Word-length limit of a parallel flash content-addressable row

Statement

Let N flash cells, each with on/off current ratio R > 1, be connected in parallel to one match line, and let M > 1 be a required factor. A single mismatch raises the line current to at least M times its full-match value if and only if

N ≤ (R − 1)/(M − 1).   (1)

Here R is the ratio at the temperature at which the row is searched. A row that must work over a range of temperatures has to satisfy (1) with the smallest R in that range.

For a row at 125 °C, where R has fallen to 100, and a required factor M = 3, the longest word has 49 bits. Using the room-temperature ratio instead is wrong: for the model cell defined below it gives 2495 bits.

Premises and notation

Each cell stores one bit in the threshold voltages of its flash transistors. It draws a current I_off when the search bit matches the stored bit and a current I_on when it does not. Both currents refer to the whole cell, and R = I_on/I_off. The cells are identical and share one temperature, all N bits are searched, and the currents are steady and free of noise. The match line has no resistance and is held at a fixed voltage, so the cell currents are independent and add.

The line current with m mismatches is written Iₘ. The contrast C = I₁/I₀ compares a single mismatch with a full match at the same temperature, and the requirement is C ≥ M.

The hot temperature is T_h = 398.15 K (125 °C), with ratio R_h = 100. Room temperature is T_c = 298.15 K (25 °C). A model cell connects the two. Its on current is assumed to be I_on = 1 µA, independent of temperature. Its off current is assumed to be thermally activated, with an assumed energy E = 0.4 eV:

I_off(T) = (I_on/R_h) exp[−(E/k)(1/T − 1/T_h)],   (2)

where k is the Boltzmann constant and T the absolute temperature. The ratio is then

R(T) = R_h exp[(E/k)(1/T − 1/T_h)].   (3)

At room temperature (3) gives R_c = 4991.2. All absolute currents below, and all results that involve R_c, belong to this model.

A wrong attempt

The following four lines seek the longest word for the row at 125 °C. They contain an error, and their answer is wrong.

(W1) A full match draws I₀ = N I_off, and a single mismatch draws I₁ = I_on + (N − 1) I_off.

(W2) The requirement I₁/I₀ ≥ M gives N ≤ (R − 1)/(M − 1).

(W3) The on/off ratio of the cell is R = 4991.2, as found at 25 °C.

(W4) With M = 3 the bound is 2495.1, so the hot row may hold N_w = 2495 bits. (Wrong.)

The symptom

At room temperature the row of N_w cells meets the requirement. It draws I₀ = 0.500 µA on a full match and I₁ = 1.50 µA on a single mismatch, a contrast of 3.00. Let the sensing circuit report a mismatch whenever the line current exceeds a reference placed midway between these values, I_ref = 1.00 µA.

At 125 °C the same row draws 24.95 µA on a full match. This exceeds the reference, so a search for the very word that the row stores returns a mismatch. The onset of this failure follows from (2), by which the full-match current grows as

I₀(T) = I₀(T_c) exp[(E/k)(1/T_c − 1/T)].

It reaches the reference at the temperature T_x given by

1/T_x = 1/T_c − (k/E) ln[I_ref/I₀(T_c)],   (4)

which is 38.9 °C.

Moving the reference does not restore the required factor. A single mismatch in the hot row draws 25.94 µA, so the contrast is 1.040, whatever the reference.

The two currents also locate the cause. The step I₁ − I₀ = I_on − I_off is 1.000 µA at room temperature and still 0.990 µA when hot. The full-match current beneath that step has grown by a factor of 49.9. The contrast has therefore been lost to the summed off currents of the matching cells.

The faulty line

The error is in (W3). Lines (W1) and (W2) hold at each temperature, provided that I_on and I_off are both taken at that temperature. Line (W3) treats R as a fixed property of the cell and carries its value at T_c into a calculation for T_h. It thereby assigns each matching cell an off current of 0.200 nA, where the hot cell draws 10 nA. Line (W4) is correct arithmetic on this wrong input, and its result is the limit for a row at 25 °C.

The mended derivation

Take all currents at the temperature T of the search. With m mismatches, m cells are on and N − m are off, so

Iₘ = m I_on + (N − m) I_off = I_off [N + m(R(T) − 1)].   (5)

Since R > 1, the current increases with m. The mismatch that lies closest to a full match is therefore m = 1, and a row that meets the factor M for one mismatch meets it for any larger number. Dividing (5) for m = 1 by (5) for m = 0 gives

C = (N + R(T) − 1)/N = 1 + (R(T) − 1)/N.   (6)

The requirement C ≥ M is thus the same as (R(T) − 1)/N ≥ M − 1. Both N and M − 1 are positive, so multiplication by N/(M − 1) preserves the inequality and can be reversed. The result is (1), which is therefore both necessary and sufficient. Because N is a whole number, the longest word is

N_max(T) = ⌊(R(T) − 1)/(M − 1)⌋,   (7)

where ⌊ ⌋ means rounding down. If R(T) < M, not even a single cell meets the requirement.

Over a range of temperatures (1) must hold at every point. Its right side increases with R, so the smallest R sets the limit. For the model cell, (3) gives

d(ln R)/dT = −E/(kT²) < 0,

and the smallest ratio lies at the hot end.

With R_h = 100 and M = 3 the bound is 49.5, so N_max = 49. By (6), a row of 49 cells has a contrast of 3.02 and passes, while a row of 50 cells has 2.98 and fails. This limit follows from R_h and M and does not depend on the assumed values of E and I_on.

Size of the error

Before rounding, the wrong bound exceeds the correct one by the factor

(R_c − 1)/(R_h − 1) = 50.4,   (8)

which is independent of M. In whole cells the comparison is 2495 against 49, a factor of 50.9.

Substituting the unrounded wrong length N = (R_c − 1)/(M − 1) into (6) at T_h gives

C − 1 = (M − 1)(R_h − 1)/(R_c − 1).   (9)

The relative rise in current caused by one mismatch thus falls short by the same factor (8). It is 3.97 % in the wrongly sized hot row, where 200 % was required.

The relative rise C − 1 from (6) is plotted against the word length N on logarithmic axes, for the hot row (R_h = 100) and for the model cell at room temperature (R_c = 4991.2). Both lines fall as 1/N, separated by the factor (8), and the requirement is met where they lie on or above the level M − 1 = 2. The room-temperature line stays above that level up to N_w = 2495, but the hot line drops below it just beyond N_max = 49.

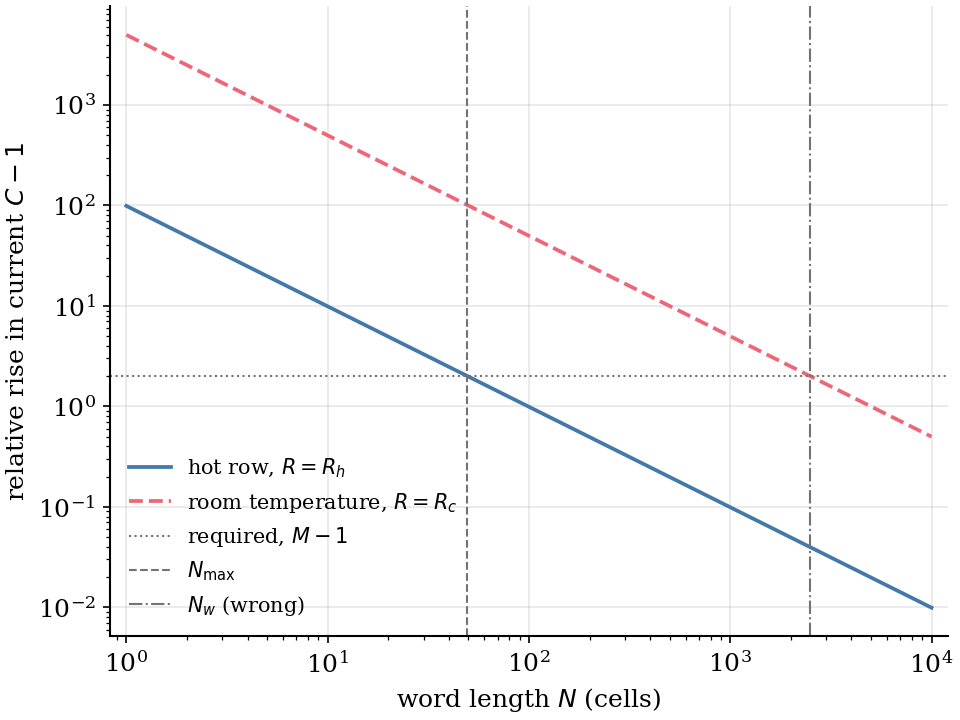

To store a word of 2495 bits and keep the factor M at 125 °C, the row has to be divided into separately sensed match lines of at most 49 cells each, with a match reported when all of them match. That takes at least 51 lines where the wrong attempt provided one.